# A virtual leak from viscous to molecular flow

## Problem

The bearing cavity of a wafer-handling arm has volume $V$ = 10 cm³ and holds nitrogen at $p_0$ = 10⁵ Pa. It vents into a vacuum chamber through a straight capillary of diameter $D$ = 50 µm and length $L$ = 10 mm. Gas and walls are at $T$ = 295 K. Treat nitrogen as a model ideal gas of molecular mass $m$ = 28 amu with an assumed, pressure-independent viscosity $\eta$ = 1.8 × 10⁻⁵ Pa s; the results belong to this model. The chamber is evacuated at $t=0$ and then pumped at a speed $S$ = 0.1 m³/s.

(a) Find the conductance of the vent.

(b) Find the cavity pressure $p(t)$ and its early and late forms.

(c) When does the cavity's contribution to the chamber pressure fall to $p_{\rm lim}$ = 10⁻⁶ Pa?

(d) What cavity volume would be inferred from the late signal if the flow were taken to be molecular from the start?

Use these premises:

- The cavity pressure is uniform, and no surface or lubricant releases gas.
- The vent is a long tube that stores no gas. Its flow is quasi-steady and isothermal, without inertia or end effects.
- At each cross-section the throughput is the sum of a laminar no-slip term and a free-molecular term for diffusely reflecting walls. This sum defines the model of the transition.
- The outlet pressure is set to zero in computing the flow. The resulting throughput $Q$ (pressure times volume flow rate) contributes $p_c=Q/S$ to the chamber pressure.

## Solution, in margin comments

### (a) The conductance

**Why the denominator is 256.** Let $P(z)$ be the pressure along the vent, with $P(0)=p$ and $P(L)=0$. Poiseuille's velocity profile at radius $r$ is $(-dP/dz)(D^2/4-r^2)/(4\eta)$. Its integral over the bore is the volume flow rate $(\pi D^4/128\eta)(-dP/dz)$, and multiplication by $P$ gives the viscous throughput. Adding Knudsen's long-tube law for the molecular term gives

$$Q=-\left(\frac{\pi D^4}{128\eta}P+\frac{\pi D^3\bar v}{12}\right)\frac{dP}{dz},\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m}}.$$

Because the vent stores no gas, $Q$ is independent of $z$. Integration over the length then yields

$$Q=(C_m+ap)\,p,\qquad C_m=\frac{\pi D^3\bar v}{12L},\qquad a=\frac{\pi D^4}{256\eta L}.$$

The conductance is $C=Q/p=C_m+ap$. The extra factor 2 in the denominator of $a$ comes from $\int_0^p P\,dP=p^2/2$: the viscous term carries the mean of the two end pressures.

**The two coefficients have different units.** With $\bar v$ = 472 m/s,

$C_m$ = π (5.00 × 10⁻⁵ m)³ (472 m/s) / [12 (0.0100 m)] = 1.55 × 10⁻⁹ m³/s,

$a$ = π (5.00 × 10⁻⁵ m)⁴ / [256 (1.8 × 10⁻⁵ Pa s)(0.0100 m)] = 4.26 × 10⁻¹³ m³/(Pa s).

The initial conductance is $C_m+ap_0$ = 4.42 × 10⁻⁸ m³/s. The ratio $p_c/p=C/S$ is largest at the start, where it equals 4.42 × 10⁻⁷, consistent with the premise of zero outlet pressure.

**Where the transition lies.** The two terms are equal at

$$p_*=\frac{C_m}{a}=\frac{64\,\eta\bar v}{3D},$$

which contains neither $L$ nor $V$. Here $p_*$ = 3630 Pa. Define the mean free path in the cavity as $\lambda=\pi\eta\bar v/(4p)$. At $p_*$ the Knudsen number is then $\lambda/D=3\pi/256$ = 0.0368, so the molecular term takes over while this mean free path is still much shorter than the diameter.

### (b) The decay

**The reciprocal pressure obeys a linear equation.** At fixed temperature the gas content is measured by $pV$, so

$$V\frac{dp}{dt}=-(C_m+ap)\,p.$$

Put $u=1/p$. Since $du/dt=-p^{-2}\,dp/dt$,

$$V\frac{du}{dt}=C_mu+a,\qquad u=\left(\frac1{p_0}+\frac{a}{C_m}\right)e^{C_mt/V}-\frac{a}{C_m}.$$

Define $\tau=V/C_m$, $\varepsilon=e^{-t/\tau}$ and $B=ap_0/C_m=p_0/p_*$. Inverting $u$ gives

$$\boxed{p(t)=\frac{C_mp_0\,\varepsilon}{C_m+ap_0(1-\varepsilon)}=\frac{p_0}{(1+B)e^{t/\tau}-B}}$$

For this cavity,

$\tau$ = (1.00 × 10⁻⁵ m³)/(1.55 × 10⁻⁹ m³/s) = 6470 s,

$B$ = (10⁵ Pa)/(3630 Pa) = 27.6.

**The $1/t$ law does not start at $t=0$.** For $t\ll\tau$, replace $e^{t/\tau}$ by $1+t/\tau$:

$$p_{\rm early}=\frac{p_0}{1+t/t_1},\qquad t_1=\frac{\tau}{1+B}.$$

Here $t_1$ = 226 s. This form starts at $p_0$ with finite slope and becomes proportional to $1/t$ in the window $t_1\ll t\ll\tau$. Such a window requires $B\gg1$, and inside it

$$p\approx\frac{V}{at},\qquad Q\approx ap^2\approx\frac{V^2}{at^2}.$$

The filling pressure has dropped out. The chamber signal follows $Q$, so it falls as $1/t^2$ while the cavity pressure falls as $1/t$.

**The tail keeps its time constant and loses amplitude.** For $t\gg\tau$ the exponential dominates the denominator of the boxed result:

$$p_{\rm late}=A\,e^{-t/\tau},\qquad A=\frac{p_0}{1+ap_0/C_m}=\frac{p_0\,p_*}{p_0+p_*}.$$

Molecular flow alone would give $p_0e^{-t/\tau}$. The viscous term thus reduces the amplitude by $1+B$ = 28.6, the same factor $\tau/t_1$ that sets the width of the $1/t$ window. The amplitude is $A$ = 3500 Pa. It stays below $p_*$ for any filling pressure, and doubling $p_0$ raises it by 1.8 %.

**The two forms bracket the solution.** Put $x=t/\tau$. Since $e^x\ge1+x$, the early form has too small a denominator. Dropping $-B$ gives the late form too large a denominator. Hence $p_{\rm late}<p\le p_{\rm early}$.

The cavity pressure is plotted against time on logarithmic axes, together with its two limiting forms, for $p_0$ = 10⁵ Pa, $B$ = 27.6 and $\tau$ = 6470 s. The full solution follows $p_{\rm early}$ at first, lies visibly between the two forms as it passes $p_*$ = 3630 Pa, and joins $p_{\rm late}$ for $t\gg\tau$. The curve for molecular flow alone, $p_0e^{-t/\tau}$, has the same shape as the late form but lies higher by the factor $1+B$ = 28.6.

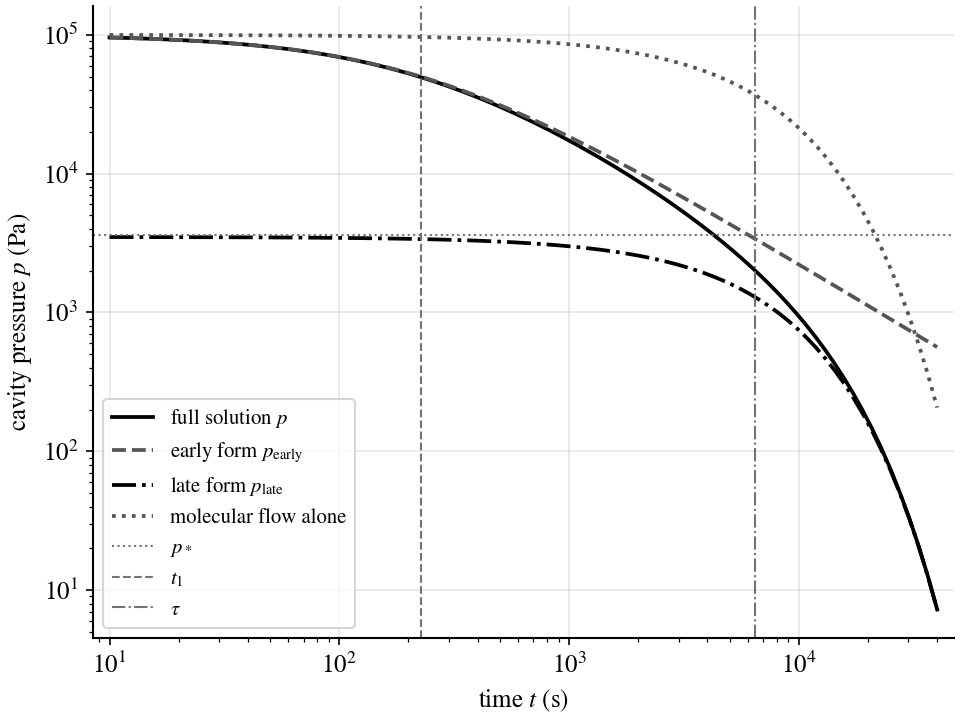

**The exponent passes through 1 without stopping.** With $b=B/(1+B)$, the local exponent of the decay is

$$n=-\frac{d\ln p}{d\ln t}=x\left(1+\frac{p}{p_*}\right)=\frac{x}{1-be^{-x}}.$$

Its derivative $dn/dx$ has the sign of $1-b(1+x)e^{-x}$, which is positive because $b<1$. So $n$ rises steadily from zero and equals 1 at a single instant, which lies between the second and third rows of the table.

| $t$ (s) | $p_{\rm early}$ (Pa) | $p$ (Pa) | $p_{\rm late}$ (Pa) | $n$ | $p_c$ (Pa) |
|---|---|---|---|---|---|
| 100 | 6.94 × 10⁴ | 6.92 × 10⁴ | 3450 | 0.310 | 0.0215 |
| 1000 | 1.85 × 10⁴ | 1.73 × 10⁴ | 3000 | 0.892 | 0.00155 |
| 3000 | 7020 | 5600 | 2200 | 1.18 | 2.20 × 10⁻⁴ |
| 10000 | 2210 | 939 | 746 | 1.95 | 1.83 × 10⁻⁵ |
| 30000 | 749 | 34.2 | 33.9 | 4.68 | 5.34 × 10⁻⁷ |

### (c) The waiting time

**Convert the chamber limit into a cavity pressure first.** The allowed throughput is $Q_s=Sp_{\rm lim}$ = 1.00 × 10⁻⁷ Pa m³/s. The positive root of $ap_s^2+C_mp_s=Q_s$ is

$$p_s=\frac{2Q_s}{C_m+\sqrt{C_m^2+4aQ_s}},$$

which gives $p_s$ = 63.6 Pa. Solving the boxed result for the time gives

$$t(p)=\tau\ln\frac{p_0/p+B}{1+B}=\tau\ln\frac{1+p_*/p}{1+p_*/p_0}.$$

The waiting time is therefore

$t(p_s)$ = (6470 s) × 4.03 = 2.60 × 10⁴ s = **7.23 h**.

With $a=0$ it would be $\tau\ln(C_mp_0/Q_s)$ = 13.2 h. The reduced amplitude is equivalent to advancing the exponential by $\tau\ln(1+B)$ = 6.02 h, which accounts for the difference to within a few percent.

**Most of the gas leaves early, and most of the wait comes afterwards.** The cavity reaches $p_*$ at

$$t_*=\tau\ln\frac{2B}{1+B}<\tau\ln2.$$

Here $t_*$ = 1.18 h. By then the fraction $1-1/B$, or 96.4 %, of the gas has gone, yet 83.7 % of the waiting time remains. The second form of $t(p)$ also shows that no filling pressure can extend the wait beyond $\tau\ln(1+p_*/p_s)$ = 7.30 h in this model.

### (d) The apparent volume

**The tail understates the gas content.** The late throughput is $C_mAe^{-t/\tau}$. Extrapolating it back to $t=0$ and integrating gives

$$\int_0^\infty C_mA\,e^{-t/\tau}\,dt=AV=\frac{p_0V}{1+B}.$$

This is 0.0350 Pa m³, whereas the balance equation gives $\int_0^\infty Q\,dt=p_0V$ = 1 Pa m³ for the gas released. Dividing the extrapolated amount by the known filling pressure yields the apparent volume $V/(1+B)$ = **0.350 cm³** for a cavity whose volume is 10 cm³.